# Rabi cycle count under amplitude noise: limits and scaling

## 1. Model and dimensions

Model a Ge hole qubit as a two-level system driven by a gate voltage of amplitude $V$. The mean Rabi angular frequency is $\Omega=\eta V$, with $\eta$ the mean drive efficiency. The drive power is $\mathcal P\propto V^2$, so $\Omega\propto\mathcal P^{1/2}$. Take $\Omega$ and the detuning $\Delta$ far below the Larmor frequency and adopt the rotating-wave Hamiltonian

$$H=\frac{\hbar}{2}\left[\Omega\,(1+\varepsilon\xi)\,\sigma_x+\Delta\,\sigma_z\right].$$

Premises:

- The relative rms $\varepsilon$ of the efficiency is independent of power.
- $\xi(t)$ is stationary and Gaussian, with zero mean and $\langle\xi(t)\xi(t')\rangle=e^{-|t-t'|/\tau_c}$. Quasi-static means $\tau_c\to\infty$: constant within a run, random between runs.
- $\Delta=\Delta_0+\sigma y$, with $y$ a quasi-static standard normal variable independent of $\xi$.
- Isotropic depolarisation shrinks the Bloch vector at a power-independent rate $\Gamma$.

Start in an eigenstate of $\sigma_z$. For $\Gamma=0$ the flip probability in one run is $p=\tfrac12A(1-\cos\varphi)$. On resonance $A=1$ and $\varphi=\Omega\int_0^t(1+\varepsilon\xi)\,dt'$. Off resonance, with constant $\xi$,

$$\varphi=\Omega_Rt,\qquad \Omega_R^2=\Omega^2(1+\varepsilon\xi)^2+\Delta^2,\qquad A=1-\frac{\Delta^2}{\Omega_R^2}.$$

Define the contrast $C=|\langle Ae^{i\varphi}\rangle|/\langle A\rangle$ and the decay time $T$ by $C(T)=1/e$, with $e$ the natural base. The cycle count is $N=\bar\Omega T/2\pi$, where $\bar\Omega=(\Omega^2+\Delta_0^2)^{1/2}$.

The five rates $\Omega$, $1/\tau_c$, $\Delta_0$, $\sigma$, $\Gamma$ form four independent ratios. Hence

$$N=F\!\left(\varepsilon,\ \Omega\tau_c,\ \frac{\Delta_0}{\Omega},\ \frac{\sigma}{\Omega},\ \frac{\Gamma}{\Omega}\right).$$

For $\tau_c\to\infty$ and $\Delta_0=\sigma=\Gamma=0$, no second rate remains to be compared with $\Omega$. Then $N$ is a function of $\varepsilon$ and the power drops out. Sections 2 and 3 treat this case; Sections 4 to 7 restore one rate at a time.

## 2. The plateau

A zero-mean Gaussian phase $\delta\varphi$ obeys $\langle e^{i\delta\varphi}\rangle=e^{-\langle\delta\varphi^2\rangle/2}$. Here $\delta\varphi=\varepsilon\xi\Omega t$, so

$$\langle p\rangle=\tfrac12\left[1-C\cos\Omega t\right],\qquad C=e^{-(\varepsilon\Omega t)^2/2}.$$

Setting $C=1/e$ gives

$$\boxed{T_0=\frac{\sqrt2}{\varepsilon\Omega},\qquad N_0=\frac{\Omega T_0}{2\pi}=\frac{1}{\sqrt2\,\pi\varepsilon}}\tag{1}$$

The decay time and the period both scale as $\mathcal P^{-1/2}$, and their ratio is fixed.

Below, $u=t/T_0$ and $n=T/T_0$. The plateau contrast is $e^{-u^2}$, and $N=nN_0$ whenever $\Delta_0=0$.

## 3. Small and large noise amplitude

A nominal $\pi$ pulse lasts $\pi/\Omega$. It fails to flip the spin with probability

$$q=\tfrac12\left(1-e^{-\pi^2\varepsilon^2/2}\right)=\tfrac12\left(1-e^{-1/(4N_0^2)}\right),$$

which is also independent of power.

**Small $\varepsilon$.** Expanding the exponential,

$$q\simeq\frac{\pi^2\varepsilon^2}{4}-\frac{\pi^4\varepsilon^4}{16}=\frac{1}{8N_0^2}-\frac{1}{64N_0^4}.$$

**Large $\varepsilon$.** Negative values of $1+\varepsilon\xi$ count as reversed rotations. Then $q$ approaches $1/2$ from below, with deficit $\tfrac12e^{-\pi^2\varepsilon^2/2}$.

**Crossover.** At $\varepsilon=\sqrt2/\pi$ the count is $N_0=1/2$: the contrast reaches $1/e$ at the end of the first flip.

## 4. Finite correlation time

The phase variance is now

$$\langle\delta\varphi^2\rangle=2\varepsilon^2\Omega^2\int_0^t(t-t')\,e^{-t'/\tau_c}\,dt'.$$

With $x=t/\tau_c$ and $K=\varepsilon\Omega\tau_c$,

$$\ln C=-K^2\left(x-1+e^{-x}\right),\qquad x=\frac{\sqrt2\,u}{K}.\tag{2}$$

Since $x-1+e^{-x}<x^2/2$ for $x>0$, a finite $\tau_c$ raises $N$ above $N_0$.

**Large $K$.** The decay condition becomes $x^2/2-x^3/6\simeq1/K^2$. One iteration about $x_0=\sqrt2/K$ gives $x\simeq x_0(1+x_0/6)$, so

$$n\simeq1+\frac{\sqrt2}{6K}.$$

**Small $K$.** The root lies at $x\gg1$. Dropping $e^{-x}$ gives $x\simeq1+1/K^2$, so

$$n\simeq\frac{1+K^2}{\sqrt2\,K},\qquad N\simeq\frac{1+K^2}{2\pi\varepsilon^2\Omega\tau_c}.$$

The decay is exponential, with rate $\varepsilon^2\Omega^2\tau_c$, and $N\propto\mathcal P^{-1/2}$ at leading order.

**Crossover.** The leading asymptotes meet at $K=1/\sqrt2$. The quasi-static condition is therefore $\varepsilon\Omega\tau_c\gg1$: the noise must stay frozen over the decay time.

## 5. Fixed detuning

Take $\varepsilon\ll1$ and expand:

$$\Omega_R\simeq\bar\Omega+\frac{\Omega^2}{\bar\Omega}\,\varepsilon\xi+\frac{\Omega^2\Delta_0^2}{2\bar\Omega^3}\,\varepsilon^2\xi^2.$$

The linear term gives Gaussian decay with $T=\sqrt2\,\bar\Omega/(\varepsilon\Omega^2)$. At that time the quadratic term adds a phase of at most $\varepsilon\xi^2/\sqrt2$, and the relative variation of $A$ is also of order $\varepsilon$. To leading order in $\varepsilon$,

$$N=N_0\left(1+\frac{\Delta_0^2}{\Omega^2}\right),\qquad A=\frac{\Omega^2}{\bar\Omega^2}.\tag{3}$$

**Small $|\Delta_0|/\Omega$.** The relative correction $\Delta_0^2/\Omega^2$ falls as $1/\mathcal P$.

**Large $|\Delta_0|/\Omega$.** The count tends to $N_0\Delta_0^2/\Omega^2$ and the amplitude to $\Omega^2/\Delta_0^2$.

**Crossover.** It lies at $|\Delta_0|=\Omega$. On both sides $AN=N_0$, so the gain in cycles equals the loss in amplitude.

## 6. Quasi-static detuning noise

Take $s=\sigma/\Omega\ll1$ and $\varepsilon\ll1$. Set $A=1$ and keep the phase to first order in each of $\varepsilon$ and $s^2$:

$$\varphi\simeq\Omega t\left[1+\tfrac12s^2y^2+\varepsilon\xi\left(1-\tfrac12s^2y^2\right)\right].$$

The average over $\xi$ gives the factor $e^{-u^2(1-s^2y^2)}$, to first order in $s^2$ in the exponent. For the average over $y$ use $\langle e^{ay^2}\rangle=(1-2a)^{-1/2}$, valid for $\operatorname{Re}a<1/2$, with $a=u^2s^2+ibu/2$:

$$C=e^{-u^2}\left[(1-2u^2s^2)^2+b^2u^2\right]^{-1/4},\qquad b=\frac{\sqrt2\,\sigma^2}{\varepsilon\Omega^2}.\tag{4}$$

**Small $b$.** Here $\ln C\simeq-u^2(1-s^2+b^2/4)$, so

$$n\simeq1+\frac{s^2}{2}-\frac{b^2}{8}=1+\frac{\sigma^2}{2\Omega^2}-\frac{\sigma^4}{4\varepsilon^2\Omega^4}.$$

The positive term comes from the reduced slope of $\Omega_R$ with respect to $\xi$. The negative term comes from the spread of $\Delta^2$. They cancel at $\Omega=\sigma/(\sqrt2\,\varepsilon)$.

**Large $b$.** Take $s\to0$ at fixed $b$, so that $1+b^2n^2=e^{4(1-n^2)}$. For small $n$ the right side is $e^4(1-4n^2)$, which gives

$$n\simeq\frac{\sqrt{e^4-1}}{b}\left(1-\frac{2e^4}{b^2}\right).$$

At leading order $N=\sqrt{e^4-1}\,\Omega^2/(2\pi\sigma^2)\propto\mathcal P$, independent of $\varepsilon$.

**Crossover.** The expansion in small $b$ ends near $b=1$, and the leading asymptotes meet at $b=\sqrt{e^4-1}$. Since $s^2=b\varepsilon/\sqrt2$, the large-$b$ regime requires $\sqrt{e^4-1}\ll b\ll\sqrt2/\varepsilon$.

## 7. Depolarisation

Isotropic shrinking commutes with rotations, so it multiplies the contrast by $e^{-\Gamma t}$. With $g=\Gamma T_0=\sqrt2\,\Gamma/(\varepsilon\Omega)$, the decay condition is $n^2+gn=1$:

$$n=\tfrac12\left(\sqrt{g^2+4}-g\right).\tag{5}$$

**Small $g$.** $n\simeq1-g/2$.

**Large $g$.** $n\simeq g^{-1}(1-g^{-2})$. At leading order $N=\Omega/(2\pi\Gamma)\propto\mathcal P^{1/2}$.

**Crossover.** The leading asymptotes meet at $g=1$.

## 8. Numbers for the Ge hole qubit

The given efficiency fluctuation is $\varepsilon$ = 0.02. Equation (1) yields $N_0$ = 11.25 cycles, and the $\pi$-pulse error is $q$ = 9.86 × 10⁻⁴.

For the other rates take assumed model values: $\tau_c$ = 20 µs, $\Delta_0/2\pi$ = 0.5 MHz, $\sigma/2\pi$ = 0.2 MHz and $1/\Gamma$ = 20 µs. The results below belong to this model.

| Boundary | Condition on $\Omega$ | $\Omega/2\pi$ (MHz) |
|---|---|---|
| $K=1/\sqrt2$ | $1/(\sqrt2\,\varepsilon\tau_c)$ | 0.281 |
| Fixed detuning | $\Delta_0$ | 0.5 |
| $g=1$ | $\sqrt2\,\Gamma/\varepsilon$ | 0.563 |
| $b=1$ | $\sigma(\sqrt2/\varepsilon)^{1/2}$ | 1.68 |
| Sign change of the $\sigma$ correction | $\sigma/(\sqrt2\,\varepsilon)$ | 7.07 |

Each count in the next table combines the amplitude noise with one further mechanism.

| $\Omega/2\pi$ (MHz) | $T_0$ (µs) | $N$ with $\tau_c$, (2) | $N$ with $\Delta_0$, (3) | $N$ with $\sigma$, (4) | $N$ with $\Gamma$, (5) |
|---|---|---|---|---|---|
| 2 | 5.63 | 11.81 | 11.96 | 10.75 | 9.78 |
| 10 | 1.13 | 11.36 | 11.28 | 11.26 | 10.94 |
| 100 | 0.113 | 11.26 | 11.25 | 11.25 | 11.22 |

The power rises by a factor of 2500 from the first row to the last, where all four counts lie within 1 percent of $N_0$. Within the rotating-wave model, the corrections from $\tau_c$ and $\Gamma$ vanish as $\mathcal P^{-1/2}$ and those from $\Delta_0$ and $\sigma$ as $\mathcal P^{-1}$. Raising the power thus brings the count to $N_0$, and raising $N_0$ requires a smaller $\varepsilon$.

The cycle count $N$ is plotted against $\Omega/2\pi$ at $\varepsilon$ = 0.02, each curve adding one mechanism: $\tau_c$ = 20 µs, $\Delta_0/2\pi$ = 0.5 MHz, $\sigma/2\pi$ = 0.2 MHz or $1/\Gamma$ = 20 µs. At weak drive the finite correlation time and the fixed detuning lift the count above $N_0$ = 11.25, while detuning noise and depolarisation lower it. All four curves approach the plateau as the drive grows, those with $\Delta_0$ and $\sigma$ faster than those with $\tau_c$ and $\Gamma$.

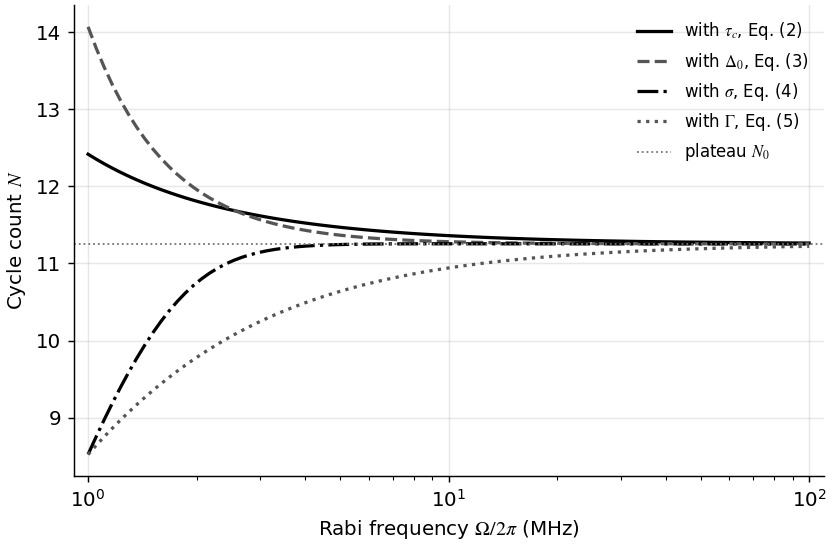

